# Gate swing of a graphene barristor on p-type silicon

Dear colleague,

The gate of your graphene–silicon junction controls the current by moving the graphene Fermi level, and with it the barrier that holes must cross. The question is how many volts of gate voltage one decade of reverse current costs. Below I derive the answer from stated premises, then put in your oxide thickness.

## Stack, signs and premises

The layers are gate, oxide, graphene, p-type silicon. The graphene is grounded, and $V_G$ is the gate voltage relative to it. The charge $q$ is positive, $k$ is Boltzmann's constant, and all energies are electron energies. Capacitances and charges are per unit area, and $C$ is the oxide capacitance.

I write $\mu$ for the graphene Fermi level, $E_D$ for the energy of its Dirac point, and

$$E = E_D-\mu .$$

Thus $E>0$ means that the graphene holds holes. The premises are:

1. The graphene bands are linear, with energy $\pm\hbar v|\mathbf k|$ from the Dirac point, two spins and two valleys. Their charge is calculated with zero-temperature occupation.
2. The silicon valence edge at the contact lies a fixed energy $\Phi_0$ below the Dirac point. The barrier therefore follows the graphene Fermi level.
3. The charge $Q_s$ in the silicon does not change with gate voltage or reverse bias. The oxide contains no charge.
4. Holes cross the contact by thermionic emission, with a transmission probability $\tau$ that depends on neither energy nor gate voltage. The silicon valence band is parabolic and isotropic, with mass $m$, and the barrier is many $kT$ high.
5. The silicon is reverse biased by $V_R\gg kT/q$. For p-type silicon this means that the silicon is negative relative to the graphene.

## From gate voltage to Fermi level

First I need the hole density $p$ in the graphene. At zero temperature the holes fill the states up to the wavevector $k_F=E/(\hbar v)$. With the fourfold degeneracy,

$$p = 4\int_0^{k_F}\frac{2\pi k'\,dk'}{(2\pi)^2}=\frac{k_F^2}{\pi}=\frac{E^2}{\pi\hbar^2v^2}.$$

Next comes the voltage balance. Let $\phi_G$ and $\phi_g$ be the electrostatic potentials at the gate and at the graphene, $W_G$ the work function of the gate and $W_0$ that of neutral graphene. The two Fermi levels are

$$\mu_G=-q\phi_G-W_G,\qquad \mu=-q\phi_g-W_0-E .$$

A gate voltage $V_G$ separates them by $\mu-\mu_G=qV_G$, so

$$qV_G=q(\phi_G-\phi_g)+W_G-W_0-E .$$

The stack is neutral as a whole. The gate therefore carries the charge $-(qp+Q_s)$, and the potential difference across the oxide is this charge divided by $C$:

$$\phi_G-\phi_g=-\frac{qp+Q_s}{C}.$$

At graphene neutrality $E=0$ and $p=0$. The corresponding gate voltage is

$$V_N=\frac{W_G-W_0}{q}-\frac{Q_s}{C}.$$

Since $Q_s$ is constant, it drops out when the voltage is measured from $V_N$. For p-type silicon I count the voltage in the negative direction,

$$V=V_N-V_G>0,$$

and subtraction of the two expressions gives

$$V=\frac{E}{q}+\frac{qp}{C}.$$

The first term moves the Fermi level within the graphene bands. The second is the voltage across the oxide that holds the charge. Insert $p$ and define the energy

$$\Lambda=\frac{\pi\hbar^2v^2C}{q^2}.$$

Then

$$qV=E+\frac{E^2}{\Lambda}.$$

This is a quadratic equation in $E$. Its root with $E>0$ for $V>0$ is

$$E=\frac{\Lambda}{2}\left(\sqrt{1+\frac{4qV}{\Lambda}}-1\right).$$

Its derivative is

$$\frac{dE}{dV}=\frac{q}{\sqrt{1+4qV/\Lambda}} .$$

The square root is the factor by which the gate voltage must exceed the change in $E/q$, for small changes around the operating point.

## From Fermi level to barrier

A hole barrier is the distance from the valence edge at the contact up to the graphene Fermi level. By premise 2 that edge lies at $E_D-\Phi_0$, hence

$$\Phi=\mu-(E_D-\Phi_0)=\Phi_0-E .$$

More negative $V_G$ means larger $V$, larger $E$ and a lower barrier. This is the reversed gate polarity of the p-type device. On n-type silicon the barrier runs from $\mu$ up to the conduction edge, so there a positive gate voltage lowers it.

## From barrier to reverse-saturation current

Consider first zero bias. A valence state at the contact with hole kinetic energy $\varepsilon$ lies $\Phi+\varepsilon$ below the Fermi level. The probability that it is empty is

$$\frac{1}{1+e^{(\Phi+\varepsilon)/kT}}\simeq e^{-(\Phi+\varepsilon)/kT}.$$

The relative error of the replacement is at most $e^{-\Phi/kT}$, which is where the height of the barrier enters.

Let $z$ point from the silicon to the graphene. The holes that arrive with $k_z>0$ carry the current density

$$J_s=\frac{q\tau}{4\pi^3}\,e^{-\Phi/kT}\int_{-\infty}^{\infty}\!dk_x\int_{-\infty}^{\infty}\!dk_y\int_0^\infty\!dk_z\,\frac{\hbar k_z}{m}\,e^{-\hbar^2k^2/2mkT},$$

where $k^2=k_x^2+k_y^2+k_z^2$ in the exponent. The $k_z$ integral gives $kT/\hbar$. Each of the other two gives $\sqrt{2\pi mkT}/\hbar$. Therefore

$$J_s=\tau\,\frac{qm(kT)^2}{2\pi^2\hbar^3}\,e^{-\Phi/kT}.$$

At zero bias the net current vanishes, so the graphene emits the same current density $J_s$ into the silicon.

Now apply the reverse bias. The silicon Fermi level rises by $qV_R$ relative to $\mu$, and the flow that arrives from the silicon is multiplied by $e^{-qV_R/kT}$. The emission from the graphene depends on $\Phi$ and $T$, and neither has changed. The net reverse current density is

$$J=J_s\left(1-e^{-qV_R/kT}\right)\longrightarrow J_s\qquad(V_R\gg kT/q).$$

So $J_s$ is the reverse-saturation current density, and the gate acts on it through $\Phi$.

## The swing

The swing is the change in $V$ per decade of current at fixed temperature:

$$S=\frac{dV}{d\log_{10}J_s}=\ln 10\left(\frac{d\ln J_s}{dV}\right)^{-1}.$$

The prefactor of $J_s$ does not depend on $V$, so

$$\frac{d\ln J_s}{dV}=-\frac{1}{kT}\frac{d\Phi}{dV}=\frac{1}{kT}\frac{dE}{dV}=\frac{q}{kT}\,\frac{1}{\sqrt{1+4qV/\Lambda}} .$$

With $\Lambda$ written out, the result is

$$\boxed{S=\ln(10)\,\frac{kT}{q}\sqrt{1+\frac{4q^3V}{\pi\hbar^2v^2C}}\,,\qquad V=V_N-V_G>0 .}$$

The hole mass and the transmission probability have dropped out, and so has $\Phi_0$.

Two consequences are useful at the probe station. Squaring gives

$$S^2=\left(\ln 10\,\frac{kT}{q}\right)^2+\frac{4q(\ln 10\,kT)^2}{\pi\hbar^2v^2C}\,V ,$$

so within the model $S^2$ plotted against $V$ is a straight line, whose slope yields the product $v^2C$.

The swing is a local quantity. Between two voltages $V_1<V_2$ the number of decades is

$$D=\int_{V_1}^{V_2}\frac{dV}{S}=\frac{E(V_2)-E(V_1)}{kT\ln 10}.$$

## Two premises put to the test

**Warm graphene.** The emission uses a thermal tail, while the graphene charge was calculated at zero temperature. To see what this costs, keep the temperature in the charge as well. The density of states per area is $2|\epsilon|/(\pi\hbar^2v^2)$ at energy $\epsilon$ from the Dirac point. With $\eta=E/kT$, the hole density minus the electron density is

$$p-n=\frac{2(kT)^2}{\pi\hbar^2v^2}\,G(\eta),\qquad G(\eta)=\int_0^\infty\! x\left[\frac{1}{e^{x-\eta}+1}-\frac{1}{e^{x+\eta}+1}\right]dx .$$

Differentiation under the integral, followed by integration by parts, gives

$$G'(\eta)=\ln(1+e^{\eta})+\ln(1+e^{-\eta})=\ln(2+2\cosh\eta).$$

The voltage balance becomes $qV=E+2(kT)^2G(\eta)/\Lambda$, and the swing is

$$S_T=\ln(10)\,\frac{kT}{q}\left[1+\frac{2kT}{\Lambda}\ln(2+2\cosh\eta)\right].$$

At neutrality the bracket equals $1+4\ln 2\;kT/\Lambda$, whereas the zero-temperature expression tends to 1. The boxed formula therefore needs $E\gg kT$ when $kT$ is not small compared with $\Lambda$.

**Silicon charge.** Let the silicon be depleted, with acceptor density $N_A$, permittivity $\varepsilon_s$ and band bending $\psi$. Its charge is $Q_s=-\sqrt{2\varepsilon_s qN_A\psi}$. At fixed reverse bias, $q\psi$ falls by as much as $\Phi$ does, so $d\psi/dE=-1/q$ and

$$\frac{dQ_s}{dE}=\frac{C_s}{q},\qquad C_s=\sqrt{\frac{\varepsilon_s qN_A}{2\psi}} .$$

The graphene charge changes at the rate $d(qp)/dE=C_q/q$, with $C_q=2q^2E/(\pi\hbar^2v^2)$. If both charges are kept, the swing factor at given $E$ is $1+(C_q+C_s)/C$. Premise 3 thus requires $C_s\ll C+C_q$ for the swing at that $E$.

## Your oxide: a numerical illustration

Take 90 nm of SiO₂ at 300 K, with the gate 10 V below the neutrality voltage. I assume an oxide dielectric constant of 3.9, a graphene velocity of 10⁶ m/s and a barrier at neutrality of 0.5 eV. The results belong to this model device.

The oxide capacitance is $C=$ 3.84 × 10⁻⁴ F/m², which gives $\Lambda=$ 3.26 meV. The Fermi level lies $E=$ 0.179 eV below the Dirac point, and the barrier is $\Phi=$ 0.321 eV. The bound on the error of the Boltzmann tail is then $e^{-\Phi/kT}=$ 4.0 × 10⁻⁶.

The swing follows from two factors:

| Quantity | Value |
|---|---|
| $\ln(10)\,kT/q$ | 59.5 mV per decade |
| Square-root factor | 111 |
| Swing $S$ | 6.59 V per decade |

At 5 V from neutrality the same formula gives 4.66 V per decade. Going from there to 10 V raises the current by $D=$ 0.888 decades, a factor of 7.73.

The temperature check uses the same parameters. Solving the thermal voltage balance at 10 V gives $S_T=$ 6.37 V per decade, which is 3.4 percent below the boxed result. At neutrality the thermal bracket is 23.0, not 1, so the boxed formula should not be extended to $V=0$ in this device.

The temperature check is repeated in the figure along the gate-voltage axis, with $S$ and $S_T$ plotted against $V$ for the same 90 nm oxide at 300 K, a dielectric constant of 3.9 and a graphene velocity of 10⁶ m/s. Close to neutrality the boxed swing drops far below the thermal one. The curves cross at low voltage, and beyond the crossing the boxed formula lies slightly above the thermal result.

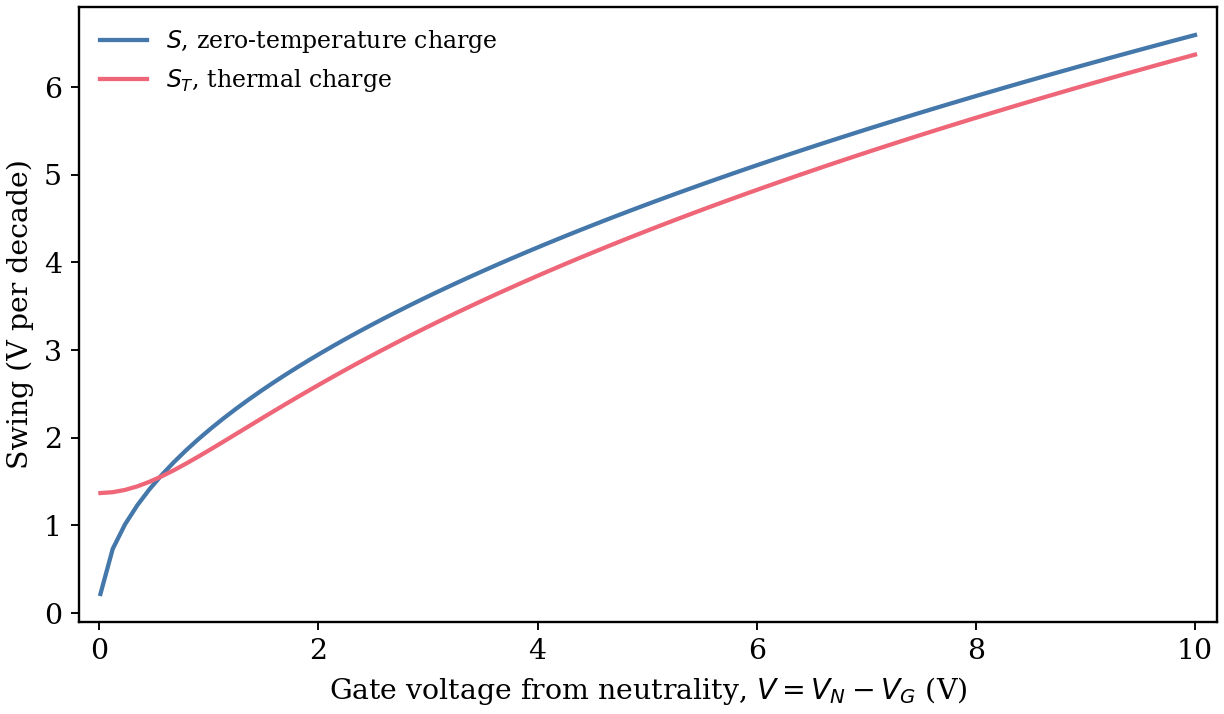

For the silicon check I use the static dielectric constant 11.7 (300 K; compiled value, Ioffe Institute), with an assumed acceptor density of 10¹⁵ cm⁻³ and an assumed band bending of 1 V. This gives $C_s/C_q=$ 0.0022 at the calculated $E$, so the silicon adds less than one percent to the swing there.

The large swing has a plain origin in the charge balance: of the 10 V applied, 0.179 V moves the Fermi level, and the remaining 9.82 V drops across the oxide.